How does a gate step divide across a floating p-GaN layer with an insulator under the metal?

QUESTION

My transistor has the gate stack metal / thin insulating layer / p-GaN / barrier / two-dimensional electron gas. The p-GaN has no terminal of its own. I apply a small extra gate voltage V and hold it. Which part of V falls between metal and p-GaN at first, which part in the end, and how long does the change take? When does the step add more field to the insulating layer, early or late? And does the p-GaN remember the step after I take it away?

ANSWER

The capacitances set the first division and the conductances set the last one. With junction 1 between metal and p-GaN (C1, G1) and junction 2 between p-GaN and channel (C2, G2), the voltage across junction 1 goes

from V·C2/(C1 + C2) to V·G2/(G1 + G2), with time constant τ = (C1 + C2)/(G1 + G2).

The six problems below derive this, add the insulating layer, and put numbers in.

Conventions and premises:

• All voltages are small changes from a steady operating point. V1 is metal minus p-GaN, V2 is p-GaN minus channel, and Vg = V1 + V2 is the change of gate voltage. The channel potential is fixed.
• C1, C2 are differential capacitances and G1, G2 differential conductances at that operating point, all per gate area, positive and constant.
• Each junction is a capacitance in parallel with a conductance. The neutral part of the p-GaN has a single potential and exchanges charge through these two junctions alone.
• Current counts as positive from metal towards channel, and V > 0.

PROBLEM 1. The charge balance of the floating layer

Find the differential equation for V1 when the gate voltage Vg(t) is prescribed.

Solution. The p-GaN carries the charge −C1·V1 on its side of junction 1 and +C2·V2 on its side of junction 2. Its charge change per area is therefore

Q = C2·V2 − C1·V1.   (1)

Conduction brings in G1·V1 and takes out G2·V2:

dQ/dt = G1·V1 − G2·V2.   (2)

Insert (1) into (2) and collect the terms of each junction:

C1·dV1/dt + G1·V1 = C2·dV2/dt + G2·V2.

This says that the total current, displacement plus conduction, is the same in both junctions. Now put V2 = Vg − V1:

(C1 + C2)·dV1/dt + (G1 + G2)·V1 = C2·dVg/dt + G2·Vg.

Divide by C1 + C2 and define

κ = C2/(C1 + C2),   γ = G2/(G1 + G2),   τ = (C1 + C2)/(G1 + G2).

Since G2/(C1 + C2) = γ/τ, the equation becomes

dV1/dt + V1/τ = κ·dVg/dt + γ·Vg/τ.   (3)

Both capacitances add in τ, and so do both conductances. Seen from the p-GaN, the two junctions are in parallel, because metal and channel both have prescribed potentials.

PROBLEM 2. The edge of the step

The gate voltage climbs from 0 to V during a time T without leaving the range 0 to V. Before the edge, V1 = 0. Find V1 at the end of the edge as T → 0, and bound the error for finite T.

Solution. Remove the derivative of Vg from (3) with the new variable y = V1 − κ·Vg. Then

dy/dt = −y/τ + (γ − κ)·Vg/τ.   (4)

The right-hand side stays finite however steep the edge is, so y cannot jump. With y(0) = 0, the solution at time T is

y(T) = [(γ − κ)/τ] · ∫₀ᵀ exp(−(T − s)/τ)·Vg(s) ds.

Because 0 ≤ Vg ≤ V,

|y(T)| ≤ |γ − κ|·V·(1 − exp(−T/τ)) ≤ |γ − κ|·V·T/τ.   (5)

This bound vanishes as T → 0, which leaves

V1(0+) = κ·V = V·C2/(C1 + C2).

The smaller capacitance takes the larger part. In terms of charge, C1·V1 = C2·V2 holds right after the ideal step, so Q = 0: the edge is too short for conduction to charge the p-GaN.

PROBLEM 3. The hold

Vg stays at V from t = 0+ on. Find V1(t), and decide whether it rises or falls.

Solution. For constant Vg, equation (3) reads dV1/dt = −(V1 − γ·V)/τ. The distance from γ·V decays exponentially, and its starting value is (κ − γ)·V:

V1(t) = V·[γ + (κ − γ)·exp(−t/τ)],   V2(t) = V − V1(t).   (6)

As t → ∞,

V1(∞) = γ·V = V·G2/(G1 + G2).

The displacement currents have died out, and the two conduction currents are equal: G1·V1 = G2·V2.

For the direction, subtract the two shares:

γ − κ = (C1·G2 − C2·G1)/[(G1 + G2)(C1 + C2)].   (7)

With the junctions' own time constants τ1 = C1/G1 and τ2 = C2/G2, the sign is that of τ1 − τ2. V1 rises during the hold if τ1 > τ2, falls if τ1 < τ2, and stays put if they are equal. Moreover

τ = (G1·τ1 + G2·τ2)/(G1 + G2),

a weighted mean, so the observed time constant lies between τ1 and τ2 whenever these differ.

PROBLEM 4. What remains after the step is removed

After a hold long enough for the final division, Vg returns to 0 in an ideal edge. Find the charge on the p-GaN, the voltages left behind, and the shift of the turn-on voltage read immediately afterwards by a fast gate sweep. Take the channel to turn on at a fixed value v of V2, within the linear range.

Solution. Put V1 = γ·V and V2 = (1 − γ)·V into (1):

Q∞ = V·(C2·G1 − C1·G2)/(G1 + G2).   (8)

By (4), y = V1 − κ·Vg is continuous across the return edge. It equals (γ − κ)·V before the edge, hence also after it. With Vg = 0 this means

V1 = (γ − κ)·V,   V2 = −(γ − κ)·V,

and by (4) both then decay as exp(−t′/τ), where t′ counts from the return edge.

A fast sweep adds (1 − κ)·Vg to V2. Without the preceding hold, turn-on needs (1 − κ)·Vg = v. After the hold it needs (1 − κ)·Vg − (γ − κ)·V = v. The difference is

ΔVon = V·(γ − κ)/(1 − κ) = V·(C1·G2 − C2·G1)/[C1·(G1 + G2)] = −Q∞/C1.   (9)

If V1 rose during the hold, the p-GaN has become negative and the turn-on voltage has moved up. If V1 fell, both signs reverse. The transient of V1 and the turn-on shift thus have one cause, the charge of the floating layer.

PROBLEM 5. Adding the insulating layer

An insulator of thickness d and permittivity εi lies between the metal and the p-GaN. Beneath it the p-GaN is depleted to a width w, with uniform ionised acceptor density N and permittivity εs. Charge at the interface, σ per area, is constant, and the depletion edge follows the voltage without delay. Leakage passes from metal to neutral p-GaN at a rate set by V1 and stores no charge on its way. Find C1 and the change F of the insulator field.

Solution. With q the elementary charge, neutrality of junction 1 gives the charge on the metal, Qm = qNw − σ. The field in the insulator is Qm/εi. In the depletion layer the field falls linearly to zero over w. The electrostatic potential difference across junction 1 is therefore

Φ1 = (qNw − σ)·d/εi + qNw²/(2εs).

V1 is the small change of Φ1. Differentiate both Φ1 and Qm with respect to w and divide:

1/C1 = dΦ1/dQm = d/εi + w/εs.   (10)

The constant σ drops out. Insulator and depletion layer act as two capacitors in series, and junction 1 is still one capacitance in parallel with one conductance, so (6) applies unchanged. The field change in the insulator is the added metal charge over εi:

F(t) = C1·V1(t)/εi.   (11)

F is proportional to V1. Over a long hold it changes by the factor γ/κ.

Now let the layer block perfectly, G1 → 0. Then γ → 1, and

V1(∞) → V,   τ → (C1 + C2)/G2,   F(∞)/F(0+) → 1 + C1/C2,   ΔVon → V.

Junction 1 ends up with the whole step, and the next fast turn-on needs the whole V in addition.

PROBLEM 6. The stack of the question, with numbers

Take a model stack at 300 K with an insulating layer 2 nm thick and a gate step of 10 mV with an edge of 0.01 ms. Find the transient, the time at which the insulator field has risen by 0.6 mV/nm, and the turn-on shift. Then compare with the same stack without the layer.

Data. The layers are stacked along the c axis of GaN, so the static dielectric constant along c applies to the depleted p-GaN: 10.4 (compiled value, Ioffe Institute). The following are assumed model parameters:

• relative permittivity of the insulator: 7
• depletion width under the insulator: 15 nm
• junction 2 as a slab of 20 nm with relative permittivity 10
• G1 = 0.01 mS/cm² and G2 = 0.1 mS/cm²

The results belong to this model.

Solution. Equation (10) gives C1 = 5.12 mF/m², and the slab gives C2 = 4.43 mF/m². The shares and the time constant follow:

κ = 0.464,   γ = 0.909,   τ = 8.68 ms.

By (5), the finite edge shifts the starting value of V1 by at most 0.00513 mV, which is less than a hundredth of V1(0+). Equations (6) and (11) now give, with t counted from the end of the edge and the edge taken as ideal:

t = 0+: V1 = 4.64 mV, V2 = 5.36 mV, F = 0.383 mV/nm
t = 5 ms: V1 = 6.59 mV, V2 = 3.41 mV, F = 0.544 mV/nm
t = 20 ms: V1 = 8.65 mV, V2 = 1.35 mV, F = 0.715 mV/nm
t → ∞: V1 = 9.09 mV, V2 = 0.909 mV, F = 0.752 mV/nm

So the field that the step adds to the insulating layer is larger late than early, by the factor γ/κ = 1.96. A hold much shorter than τ leaves the added field near its smaller, capacitive value.

The chosen field change F* = 0.6 mV/nm lies between F(0+) and F(∞), so it is reached during the hold. Solve F(t*) = F* for the time:

t* = τ·ln{[F(∞) − F(0+)]/[F(∞) − F*]} = 7.71 ms.

After a long hold and a fast return, (9) gives ΔVon = 8.31 mV. The turn-on voltage has moved up, and the shift decays with the same τ.

For the comparison, remove the insulator, keep w and junction 2, and assume a larger leakage G1 = 0.3 mS/cm². With d = 0, equation (10) gives C1 = 6.14 mF/m². Then

V1 goes from 4.19 mV to 2.50 mV with τ = 2.64 ms, and ΔVon = −2.91 mV.

Without the layer V1 falls during the hold; with it V1 rises. The reason is the criterion of Problem 3: in this model the bare junction 1 has τ1 = 2.05 ms, below τ2 = 4.43 ms, while the insulated one has τ1 = 51.2 ms, above τ2. The layer lowers C1, but it lowers G1 by a larger factor. That reverses the transient of V1 and, with it, the sign of the turn-on shift.

Which way does V1 move during the hold, with and without the insulating layer? The plot shows V1(t) after an ideal step of 10 mV, for G1 = 0.01 mS/cm² with the layer and 0.3 mS/cm² without it, while w = 15 nm and junction 2 are the same in both stacks. The two curves start close together and then part: V1 climbs slowly with the layer and drops to its final value sooner without it.

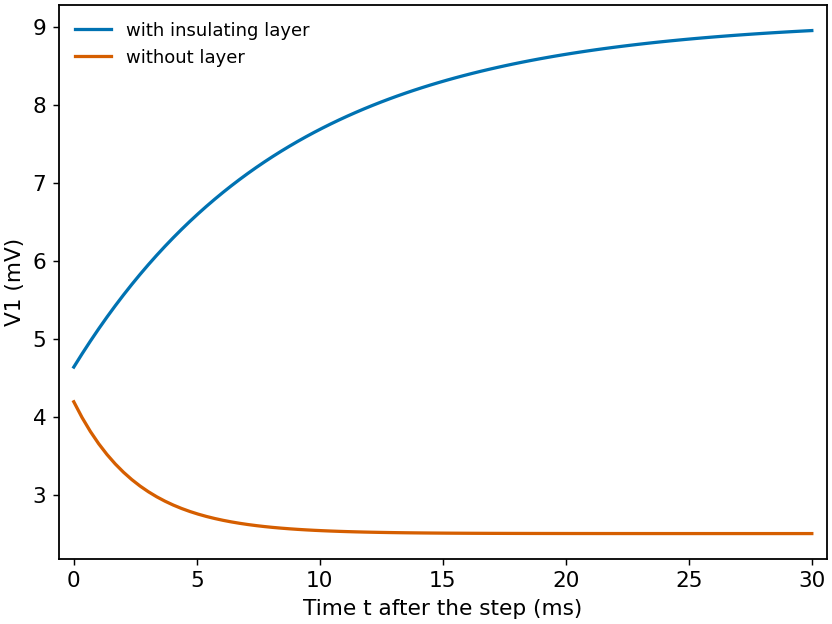

